## Common depth of focus of two levels with offset best focus

Two lines with the same focus-exposure window, printed at two heights, must share one focus setting and one dose. If the best foci differ by $s$, the depth of focus they share at a given exposure latitude is the depth of focus of one line at that latitude, less $s$, provided that the remainder is at least $s$. The derivation below turns the two-level problem into a one-level problem with a wider focus interval. It also shows what the proviso does.

### Premises and conventions

**Focus.** Identical lines are exposed with a KrF excimer laser in resist on two levels. The height $z$ of the image's reference plane is measured upward from a plane fixed in the wafer. The top surface of the resist lies at $h_1$ on the lower level and at $h_2=h_1+s$ on the upper level, with $s>0$. The premise on the stacks is that the printed width depends on $z$ and $h_j$ through $z-h_j$ alone, and in the same way on both levels. The best foci are then $z_j=h_j+c_0$ with one constant $c_0$, so that
$$z_2-z_1=h_2-h_1=s .$$
The defocus seen by level $j$ is $f_j=z-z_j$.

**Dose.** Both levels receive the same dose $E$. It is written as $x=\ln(E/E_0)$, with a reference dose $E_0$ common to both levels. At fixed defocus the linewidth is a continuous, strictly decreasing function of $x$. The widths within tolerance therefore fill one dose interval: the largest allowed width sets its lower end and the smallest allowed width its upper end.

**Parabolic window.** These two ends are taken as parabolas in the defocus,
$$L(f)=\ell+af^2,\qquad U(f)=u+bf^2,\qquad H=u-\ell>0, \tag{1}$$
and a dose is acceptable at defocus $f$ if $L(f)\le x\le U(f)$. The coefficients are real, they are not both zero, and $a\ge b$. Since $U(f)-L(f)=H-(a-b)f^2$, the last condition says that the window does not widen with defocus. The parabolas are used at every defocus considered.

**Rectangular window.** A focus interval and a dose interval form an allowed rectangle if every pair of focus and dose in it is acceptable. With dose limits $E_a<E_b$, the logarithmic latitude is $w=\ln(E_b/E_a)$. The latitude relative to the mean dose is
$$\varepsilon=\frac{E_b-E_a}{(E_a+E_b)/2}=2\,\frac{e^w-1}{e^w+1}=2\tanh\frac w2 ,\qquad w=\ln\frac{2+\varepsilon}{2-\varepsilon}. \tag{2}$$
Fixing $\varepsilon$ is thus the same as fixing $w$. The depth of focus at latitude $w$ is the greatest width of a focus interval that belongs to an allowed rectangle of dose width $w$. It is called $D_1$ for one level and $D_c$ for both levels together. Throughout, $0<w<H$.

### The latitude left by a set of defocus values

Let $S$ be a closed, bounded set of defocus values that must all print within tolerance with the same dose interval $[x_a,x_b]$. This requires
$$x_a\ge\max_{f\in S}L(f),\qquad x_b\le\min_{f\in S}U(f).$$
The greatest available dose width is therefore
$$W(S)=H-\max_{f\in S}(af^2)+\min_{f\in S}(bf^2). \tag{3}$$
A negative value means that no common dose exists. If $W(S)\ge w$, a dose interval of width $w$ fits; if $W(S)<w$, none does.

Let $R$ be the largest and $N$ the smallest value of $|f|$ in $S$. The extrema in (3) occur at $R$ or $N$, according to the signs of $a$ and $b$:

- If $a\ge0\ge b$, the maximum is $aR^2$ and the minimum is $bR^2$. Hence $W=H-(a-b)R^2$.
- If $a\ge b>0$, the maximum is $aR^2$ and the minimum is $bN^2$. Hence $W=H-aR^2+bN^2$.
- If $0>a\ge b$, the maximum is $aN^2$ and the minimum is $bR^2$. Hence $W=H-|b|R^2+|a|N^2$.

All three cases have the form
$$W(S)=H-\kappa R^2+\mu N^2, \tag{4}$$
with these coefficients:

| Signs | $\kappa$ | $\mu$ |
|---|---|---|
| $a\ge0\ge b$ | $a-b$ | $0$ |
| $a\ge b>0$ | $a$ | $b$ |
| $0>a\ge b$ | $\lvert b\rvert$ | $\lvert a\rvert$ |

In each row $\kappa>0$, $0\le\mu\le\kappa$ and $\kappa-\mu=a-b$. The coefficient $\mu$ is positive when both boundaries bend the same way.

### Depth of focus of one level

For one level, $S$ is an interval of width $D$. Let $m$ be its centre, measured from best focus. Then
$$R=|m|+\frac D2,\qquad N=\max\!\left(|m|-\frac D2,\,0\right).$$
The latitude lost is $\kappa R^2-\mu N^2$, and its smallest value over $m$ is needed.

If the interval contains best focus, then $N=0$ and the loss is $\kappa(|m|+D/2)^2$. This is at least $\kappa D^2/4$, with equality at $m=0$.

If the interval does not contain best focus, then $|m|>D/2$. Because $\mu\le\kappa$,
$$\kappa R^2-\mu N^2\ge\kappa(R^2-N^2)=2\kappa|m|D\ge\kappa D^2\ge\frac{\kappa D^2}{4}.$$
No displaced interval loses less latitude than the centred one. An interval of width $D$ can therefore reach latitude $w$ exactly when $H-\kappa D^2/4\ge w$, and
$$D_1=2\sqrt{\frac{H-w}{\kappa}} . \tag{5}$$

### Two levels as one wider interval

Let the image plane range over a focus interval of width $D$. The lower level then sees a defocus interval
$$J_1=[p,\;p+D].$$
Since $f_2=z-z_2=f_1-s$, the upper level sees
$$J_2=[p-s,\;p-s+D].$$
Both levels have the same boundaries (1) and receive the same doses. A dose interval is acceptable on both levels throughout the focus interval exactly when it is acceptable for every defocus in $S=J_1\cup J_2$.

The interval $J_2$ ends at $p-s+D$ and $J_1$ begins at $p$. They overlap or touch exactly when $D\ge s$. In that case
$$J_1\cup J_2=[p-s,\;p+D], \tag{6}$$
a single interval of width $D+s$. Every interval of width $D+s$ arises in this way from one choice of $p$. This gives the following equivalence:

> For $D\ge s$, two levels can share a focus interval of width $D$ at latitude $w$ if and only if one level alone can use an interval of width $D+s$ at latitude $w$.

### The one-for-one loss

Suppose first that $D_1\ge2s$. Put $D=D_1-s$, which is at least $s$. One level can use the width $D+s=D_1$, so the two levels can share the width $D_1-s$. Suppose they could share a greater width $D'>D_1-s$. Then $D'>s$, and the equivalence would give one level the width $D'+s>D_1$. This contradicts the definition of $D_1$. Hence
$$\boxed{D_c(w)=D_1(w)-s\qquad\text{if } D_c(w)\ge s .} \tag{7}$$

The condition in (7) is the same as $D_1\ge2s$. One direction has just been shown, since $D_1\ge 2s$ gives $D_c=D_1-s\ge s$. Conversely, if $D_c\ge s$, the equivalence gives one level the width $D_c+s$, so $D_1\ge D_c+s\ge2s$.

Inserting (5) gives the explicit form
$$D_c=2\sqrt{\frac{H-w}{\kappa}}-s,\qquad w=H-\frac{\kappa}{4}(D_c+s)^2. \tag{8}$$
The second relation also gives the price of the offset in latitude. If a depth of focus $D\ge s$ is to be kept, the greatest logarithmic latitude falls from $H-\kappa D^2/4$ to $H-\kappa(D+s)^2/4$, a loss of
$$\frac{\kappa s}{4}(2D+s).$$

The placement of the image plane follows as well. At the full width $D_1$, the union (6) must be centred on zero defocus, so $p-s=-(p+D_c)$ and $p=(s-D_c)/2$. The centre of $J_1$ is then $p+D_c/2=s/2$. The centre of the shared focus range lies at $z_1+s/2$, midway between the two best foci.

### What happens below the proviso

Now let $D_1<2s$. By the equivalence, no width $D\ge s$ can be shared, so let $0\le D<s$. The two defocus intervals are separated by a gap. With $m$ now the centre of the shared focus interval measured from the midpoint of the best foci,
$$S=\left[m-\frac{s+D}{2},\,m-\frac{s-D}{2}\right]\cup\left[m+\frac{s-D}{2},\,m+\frac{s+D}{2}\right].$$

At $m=0$ the extreme distances are $R_0=(s+D)/2$ and $N_0=(s-D)/2$. For any $m$, $R=|m|+R_0\ge R_0$. Two ranges of $m$ have to be compared with the centred placement:

- For $|m|\le R_0$, zero defocus lies either in the gap, where $N=N_0-|m|$, or in one of the intervals, where $N=0$. Thus $N\le N_0$, and the loss $\kappa R^2-\mu N^2$ is no smaller than at $m=0$.
- For $|m|>R_0$, $N=|m|-R_0$. The loss is at least $\kappa(R^2-N^2)=4\kappa|m|R_0>4\kappa R_0^2$, which exceeds the loss at $m=0$.

The centred placement is therefore best. Since (5) gives $4(H-w)=\kappa D_1^2$, a width $D<s$ can be shared exactly when
$$\kappa(s+D)^2-\mu(s-D)^2\le\kappa D_1^2. \tag{9}$$
The left side increases with $D$ on $0\le D\le s$, so equality determines $D_c$. Expanding the squares gives
$$(\kappa-\mu)D_c^2+2(\kappa+\mu)sD_c-\left[\kappa D_1^2-(\kappa-\mu)s^2\right]=0.$$
Its non-negative root, written so that $\kappa=\mu$ is included, is
$$D_c=\frac{\kappa D_1^2-(\kappa-\mu)s^2}{(\kappa+\mu)s+\sqrt{4\kappa\mu s^2+\kappa(\kappa-\mu)D_1^2}}, \tag{10}$$
provided the numerator is not negative. If it is negative, (9) fails even at $D=0$, and the levels share no focus at this latitude.

Two consequences fix the role of the proviso. For $\mu=0$, the numerator of (10) is $\kappa(D_1-s)(D_1+s)$ and the denominator is $\kappa(s+D_1)$. The one-for-one law $D_c=D_1-s$ then continues down to $D_c=0$. For $\mu>0$ and $s\le D_1<2s$, insert $D=D_1-s$ in (9). The left side becomes $\kappa D_1^2-\mu(2s-D_1)^2$, which is strictly less than $\kappa D_1^2$. A somewhat greater width also satisfies (9), so $D_c>D_1-s$. When both boundaries bend the same way, the loss below the proviso is thus smaller than one for one: neither level passes through its own best focus, and the boundary that limits the dose there has moved away. At $D_1=2s$, formula (10) gives $D_c=s$ and joins (7) continuously.

### Numerical illustration: KrF lines on two resist-height levels

Consider a model process for KrF lines whose resist surfaces differ in height by $s=$ 200 nm. The required latitude is $\varepsilon=$ 8 %. The window parameters are assumed: $\ell=$ −0.09, $u=$ 0.09, $a=$ 5 × 10⁻⁷ nm$^{-2}$ and $b=$ 2 × 10⁻⁷ nm$^{-2}$. Both boundaries bend toward higher dose, so $\kappa=a$ and $\mu=b$.

1. Equation (2) converts the latitude to $w=$ 0.08004. The window height is $H=u-\ell=$ 0.180.
2. Equation (5) gives the depth of focus of one level, $D_1=$ 894 nm.
3. This exceeds $2s=$ 400 nm, so the proviso is met. Equation (7) gives $D_c=D_1-s=$ 694 nm.
4. The shared focus range is centred 100 nm above the best focus of the lower level. The lower level sees defocus from −247 nm to 447 nm. The upper level sees defocus from −447 nm to 247 nm.
5. Each level passes through its own best focus, so the upper dose limit is $x_b=u$. The largest defocus on either level has magnitude $D_1/2$, so the lower limit is $x_a=\ell+aD_1^2/4$. The relative doses $E/E_0$ run from 1.010 to 1.094, which reproduces the required latitude.

In this model the height step of 200 nm reduces the depth of focus from 894 nm to 694 nm at the same exposure latitude.

How much depth of focus do the two levels still share when the height step grows beyond the proviso? The plot shows $D_c$ from (7) and (10) against $s$, together with the one-for-one line $D_1-s$, for the same window parameters and a latitude of 8 %. The two curves coincide up to $s=D_1/2=$ 447 nm; beyond it $D_c$ falls more slowly than the line, and some shared focus is left where $D_1-s$ has almost vanished.

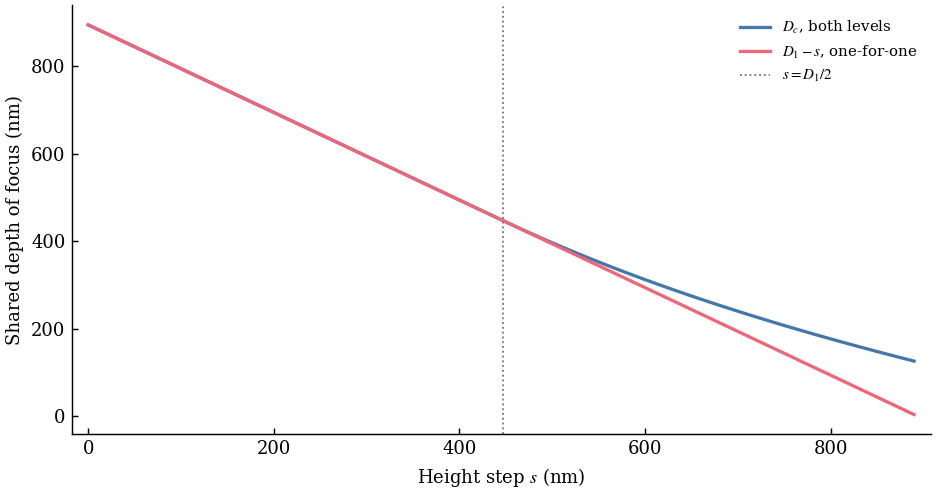

